# How much shorter does the dipole sum become in a larger supercell?

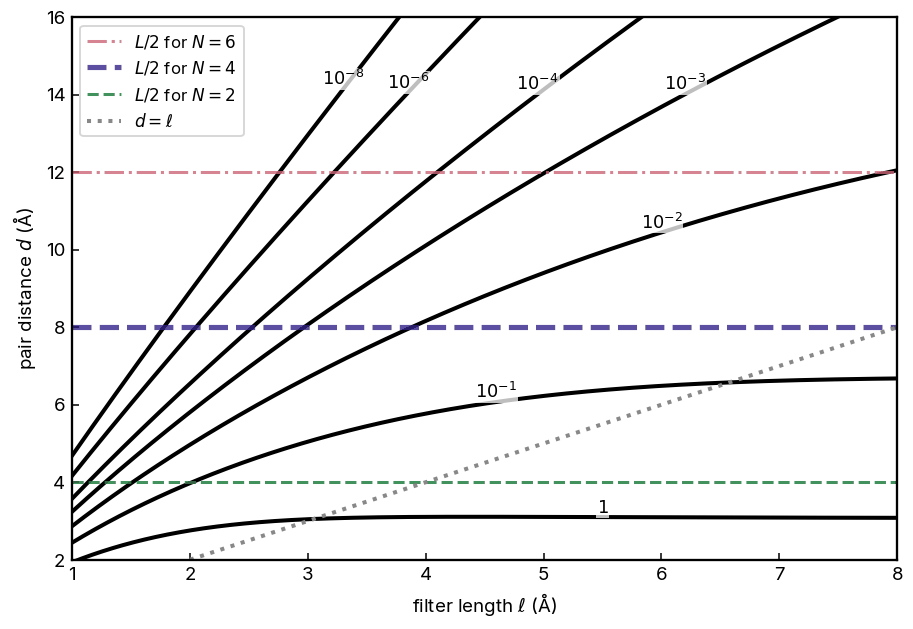

To interpolate phonons in a polar crystal, one subtracts a smoothed dipole interaction, summed over reciprocal vectors, and adds it back later. The smoothing length is $\ell$. The black contours give the size of the longitudinal force constant that this sum omits for one pair of ions, in eV/Å², in a model crystal with charges ±2, dielectric constant 4 and a cubic cell edge of 4 Å. The horizontal lines mark half the edge $L$ of an $N\times N\times N$ supercell, the distance at which pairs can first be confused with their periodic images.

**Quantity wanted:** the factor by which the reciprocal sum shrinks from $N=4$ to $N=6$, if the omitted constant at $L/2$ stays at $10^{-3}$ eV/Å².

**Readings.** Follow the $10^{-3}$ contour to its crossings with the two upper horizontal lines:

- $N=4$: $\ell_4 = 2.95 \pm 0.05$ Å
- $N=6$: $\ell_6 = 5.00 \pm 0.05$ Å

**Estimate.** With a fixed cutoff on the Gaussian's exponent, the sum reaches wave vectors up to a radius proportional to $1/\ell$. The number of terms, averaged over phonon wave vectors, therefore goes as $\ell^{-3}$:

$$
\frac{n_4}{n_6}=\left(\frac{\ell_6}{\ell_4}\right)^3=\left(\frac{5.00}{2.95}\right)^3\approx 4.9
$$

Pushing both readings to their limits gives 4.5 to 5.3, so the factor is $4.9\pm0.4$.

**What the number reveals.** Stretching $\ell$ in proportion to the supercell would give only $1.5^3\approx3.4$. The surplus comes from the dipole interaction itself: at fixed $d/\ell$, the omitted constant falls as $d^{-3}$. The larger supercell thus leaves room to lengthen $\ell$ further before the tolerance is reached.

Now repeat the two readings on the $10^{-6}$ contour. The factor moves towards 3.4, because deeper in the Gaussian tail a smaller extra stretch of $\ell$ uses up the same room.

The tolerance here applies to a single pair; the total interpolation error also depends on how many pairs contribute and how they cancel.